# How does the As fraction of GaInAsP respond to a change in growth conditions?

**Question.** A Ga$_x$In$_{1-x}$As$_y$P$_{1-y}$ layer on InP emits at 1550 nm. It grows at 900 K in equilibrium with the vapour. What happens to $y$ and to the wavelength if one of these changes and the other growth variables stay fixed?

1. The activity ratio $r=a_\mathrm{As}/a_\mathrm{P}$ is multiplied by 1.05.
2. The Ga fraction $x$ rises by 0.02.
3. The growth temperature rises by 10 K.

## The rule

Both sublattices are random, pair energies do not depend on composition, and elastic energy is left out. Per mole of formula units,

$$G=xy\,G_\mathrm{GaAs}+x(1-y)G_\mathrm{GaP}+(1-x)y\,G_\mathrm{InAs}+(1-x)(1-y)G_\mathrm{InP}+RT\sum_{u=x,y}[u\ln u+(1-u)\ln(1-u)].$$

Activities are defined per group V atom, $\mu_i=\mu_i^\circ+RT\ln a_i$. Exchanging P for As at fixed $x$ requires $\partial G/\partial y=\mu_\mathrm{As}-\mu_\mathrm{P}$. With

$$RT\ln k_\mathrm{Ga}=\mu_\mathrm{As}^\circ-\mu_\mathrm{P}^\circ-(G_\mathrm{GaAs}-G_\mathrm{GaP})$$

and the same definition for In, this gives

$$\frac{y}{1-y}=k\,r,\qquad \ln k=x\ln k_\mathrm{Ga}+(1-x)\ln k_\mathrm{In}.$$

## Model values

All of these are assumed:

- composition $x=$ 0.42, $y=$ 0.9
- ternary constants $k_\mathrm{Ga}=$ 10, $k_\mathrm{In}=$ 40 at the starting temperature
- $RT\ln k_\mathrm{Ga}$ and $RT\ln k_\mathrm{In}$ independent of temperature
- photon energy rising by $s_x=$ 1.0 eV per unit $x$ and falling by $s_y=$ 0.9 eV per unit $y$, at a fixed measurement temperature

They give $k=$ 22.3 and a starting ratio $r=$ 0.403.

## Reasoning first

1. **More As activity.** $kr$ grows, so $y$ rises, the photon energy falls and the wavelength grows.
2. **More Ga.** Weight moves from $\ln k_\mathrm{In}$ to the smaller $\ln k_\mathrm{Ga}$, so $y$ falls. The added Ga and the lost As both raise the photon energy: the wavelength shrinks.
3. **Hotter growth.** Here $\ln k>0$ and it scales as $1/T$. So $k$ and $y$ fall, and the wavelength shrinks.

## Then the calculation

Let $\Delta$ be the change in $\ln(kr)$. For the three cases,

$$\Delta_1=\ln\frac{r'}{r},\qquad \Delta_2=-\delta x\,\ln\frac{k_\mathrm{In}}{k_\mathrm{Ga}},\qquad \Delta_3=-\frac{\delta T}{T+\delta T}\ln k.$$

The new composition and its first-order change are

$$y'=\frac{y\,e^{\Delta}}{1-y+y\,e^{\Delta}},\qquad \delta y\approx y(1-y)\Delta.$$

The wavelength follows from $\lambda'=hc/(hc/\lambda+s_x\delta x-s_y\delta y)$, with the full $\delta y=y'-y$.

| Change | $\Delta$ | $\delta y$, first order | $\delta y$, full | $\lambda'-\lambda$ (nm) |
|---|---|---|---|---|
| 1. activity ratio | 0.0488 | 0.00439 | 0.00431 | 7.5 |
| 2. Ga fraction | -0.0277 | -0.00250 | -0.00252 | -42.0 |
| 3. temperature | -0.0341 | -0.00307 | -0.00311 | -5.4 |

Change 2 moves $y$ least but the wavelength most, because $s_x\delta x$ acts directly on the photon energy.

The first-order $\delta y$ lies above the full one on both sides of $\Delta=0$, so it overstates a gain of As and understates a loss. Both are plotted against $\Delta$ for the starting composition $y=$ 0.9. They nearly coincide for changes as small as those in the table, but at $\Delta=-1$ the first-order value is -0.090 and the full one -0.132.

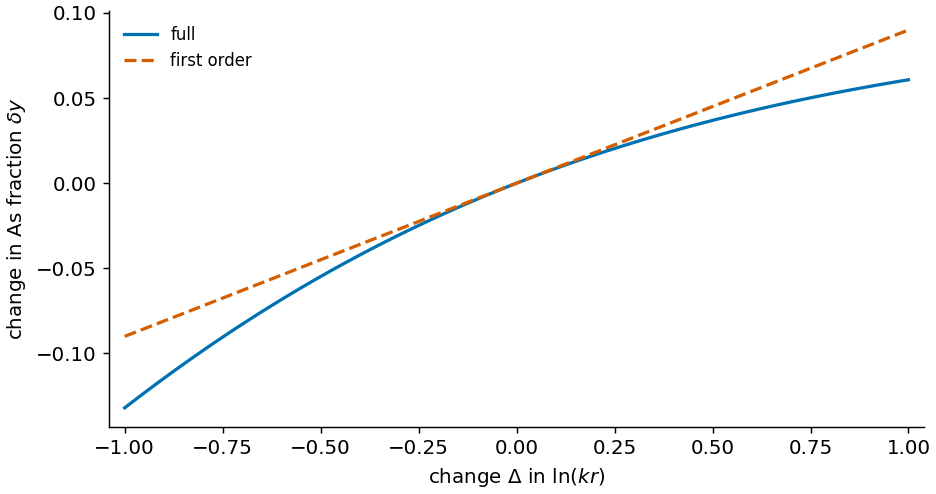

## Follow-up: can the vapour hold $y$ when $x$ rises?

Yes. Setting the total $\Delta$ to zero requires multiplying $r$ by $(k_\mathrm{In}/k_\mathrm{Ga})^{\delta x}=$ 1.028. The direct Ga term remains, and the wavelength still shifts by -37.8 nm.